MARGIN COMMENTS: WHY A FULL CELL STILL ACCEPTS ELECTRONS

1. What M counts.
Take one conduction-band valley with spin degeneracy 2. The carriers sit in a real-space cell of volume V, and k-space is divided into cubes of side Δk. Periodic counting gives one orbital state per k-space volume (2π)³/V, so one cube contains

2(Δk)³/[(2π)³/V] = V(Δk)³/(4π³)

electron states. If V holds P simulated particles of equal weight and the electron density is n, each particle stands for nV/P electrons. A completely filled cube therefore holds

M = [V(Δk)³/(4π³)] / (nV/P) = P(Δk)³/(4π³n)

simulated particles. The volume V has cancelled. M is an average capacity and need not be an integer.

2. Where the variance f/M comes from.
Let f be the true occupation, the filled fraction of the states in the cube. Take the number N of simulated particles found there to be Poisson distributed with mean Mf. A Poisson variance equals its mean, so Var(N) = Mf. The estimate N/M then has mean f and variance

Mf/M² = f/M.

The Gaussian model keeps this mean and variance and replaces the discrete distribution by a normal one. Comment 6 compares the two at f = 1.

3. What the rejection test averages.
Call the estimate in use f̂. A scattering event into the cube is accepted if r < 1 − f̂, where r is uniform on (0, 1) and independent of f̂. No r satisfies the test when 1 − f̂ is negative, so the test itself clips the acceptance at zero. Write Y = 1 − f̂ and define the mean clipped acceptance

A = E[max(0, Y)].

Without clipping, the mean would be E[Y] = 1 − f, the correct Pauli factor. The identity max(0, Y) = Y + max(0, −Y) gives

A − (1 − f) = E[max(0, −Y)].

The right side is positive for a Gaussian Y of nonzero width, because negative Y then has nonzero probability. A thus exceeds the Pauli factor by this bias, although f̂ itself is unbiased.

4. The integral in full.
Let Y be Gaussian with mean δ = 1 − f and standard deviation s. Write φ(z) = exp(−z²/2)/√(2π) for the standard normal density and Φ(z) for its integral from −∞ to z. With y = δ + sz, the condition y > 0 becomes z > −δ/s, and

A = ∫ (δ + sz) φ(z) dz, from z = −δ/s to ∞.

The first term gives δ[1 − Φ(−δ/s)] = δΦ(δ/s) by symmetry. For the second, dφ/dz = −zφ, so the integral of zφ from −δ/s to ∞ is φ(−δ/s) = φ(δ/s). Hence

A = δΦ(δ/s) + sφ(δ/s).

At f = 1 we have δ = 0, and the first term vanishes. Since φ(0) = 1/√(2π),

A = s/√(2π) at f = 1.

For one snapshot s² = f/M = 1/M, which gives

A = 1/√(2πM) at f = 1,

where the Pauli factor is zero.

5. The other end of the probability scale.
A Gaussian f̂ can also be negative. Then Y > 1, but the test accepts with probability 1, not Y. At f = 1 the formula of comment 4 therefore exceeds the actual acceptance probability by

∫ (y − 1)p(y) dy, from y = 1 to ∞,

where p is the density of Y. This is positive and smaller than the same integral with y in place of y − 1. For s² = 1/M the larger integral is

√(M/(2π)) ∫ y exp(−My²/2) dy, from 1 to ∞, = exp(−M/2)/√(2πM).

The relative excess is thus below exp(−M/2).

6. The discrete count gives the same leading term.
Let M be a positive integer and N Poisson with mean M, which is the case f = 1. Terms with N ≥ M contribute nothing to the clipped mean, so

E[max(0, 1 − N/M)] = e^(−M) [Σ M^N/N! − Σ M^(N−1)/(N−1)!].

The first sum runs over N = 0 to M − 1, the second over N = 1 to M − 1. Shifting the index of the second sum turns it into the first sum without its last term. What remains is

e^(−M) M^(M−1)/(M−1)! = e^(−M) M^M/M!.

Robbins's bounds for Stirling's formula state that M!/[√(2πM) M^M e^(−M)] lies between exp(1/(12M+1)) and exp(1/(12M)). The Poisson result is therefore 1/√(2πM) times a factor between exp(−1/(12M)) and exp(−1/(12M+1)). This factor tends to 1 as M grows.

7. What time averaging changes.
Let f̂ now be the equal-weight average of K snapshots. Take f constant over the averaging window and the K snapshot estimates jointly Gaussian, each with variance f/M. Let two snapshots i and j have correlation ρ^|i−j|, with 0 < ρ < 1. A linear combination of jointly Gaussian variables is Gaussian, so comment 4 applies once s² is known:

s² = (f/M)(1/K²) Σᵢ Σⱼ ρ^|i−j|.

The double sum has K diagonal terms equal to 1, and each separation m from 1 to K − 1 occurs 2(K − m) times. It equals K + 2Q, with

Q = Σ (K − m)ρ^m, from m = 1 to K − 1.

Subtract ρQ from Q. The coefficient of ρ becomes K − 1, and each power from ρ² to ρ^K has coefficient −1. Therefore

(1 − ρ)Q = Kρ − (ρ + ρ² + … + ρ^K) = Kρ − ρ(1 − ρ^K)/(1 − ρ).

Define g = (K + 2Q)/K. Inserting Q gives

g = (1 + ρ)/(1 − ρ) − 2ρ(1 − ρ^K)/[K(1 − ρ)²].

The variance is s² = fg/(KM) = f/Mₑ, with the effective capacity

Mₑ = KM/g.

At f = 1 the mean clipped acceptance becomes

A = 1/√(2πMₑ) = √(g/(2πKM)).

Every correlation is at most 1, so the double sum is at most K² and g ≤ K. Since Q ≥ 0, also g ≥ 1. Hence M ≤ Mₑ ≤ KM: under these premises averaging does not increase the bias at f = 1, and it reduces A by at most the factor √K. Halving A requires four times the effective capacity. The bound of comment 5 carries over with M replaced by Mₑ.

8. Numbers for a model InGaAs contact.
The model contact is n-type, with one spin-degenerate valley as in comment 1. The run is specified by n = 2 × 10¹⁹ cm⁻³, P = 10000 simulated particles in the real-space cell and Δk = 0.2 nm⁻¹. The occupation is averaged over K = 20 snapshots spaced Δt = 5 fs apart. The correlation of the cell counts is modelled as ρ = exp(−Δt/τ), with an assumed correlation time τ = 20 fs. The results belong to this model and are not measured properties of InGaAs.

Capacity of a full cube: M = P(Δk)³/(4π³n) = 32.3.
Correlation of neighbouring snapshots: ρ = 0.779.
Correlation factor: g = 6.46.
Effective capacity: Mₑ = KM/g = 99.8.

Mean acceptance into a full cube, f = 1:
single snapshot, 1/√(2πM) = 0.0702;
time average, 1/√(2πMₑ) = 0.0399;
the same K snapshots if they were independent, 1/√(2πKM) = 0.0157.

The Pauli factor is zero in all three cases. For the time average, the relative excess discussed in comment 5 is below exp(−Mₑ/2) = 2.1 × 10⁻²².

For a cube with f = 0.9, the Pauli factor is 0.10. The time average has s = √(f/Mₑ) = 0.0949, and the formula of comment 4 gives A = 0.107, a bias of 0.00714.

In this model contact, the time-averaged occupation thus lets a fraction 0.0399 of the attempted events into a completely filled cube.

The mean clipped acceptance A is plotted against the true occupation f for a single snapshot and for the average of K = 20 snapshots, with M = 32.3, Δt = 5 fs and τ = 20 fs held fixed. Both curves rise away from the Pauli factor 1 − f as the cube fills, and they stay finite at f = 1, where the Pauli factor vanishes. Time averaging narrows the gap but does not close it.

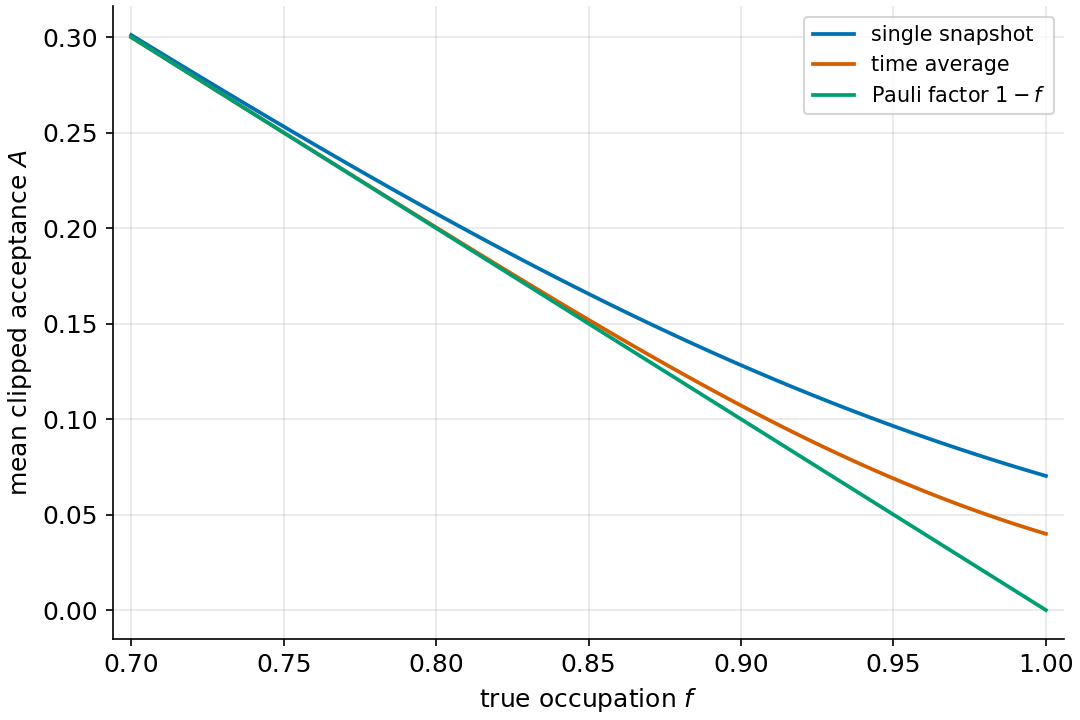

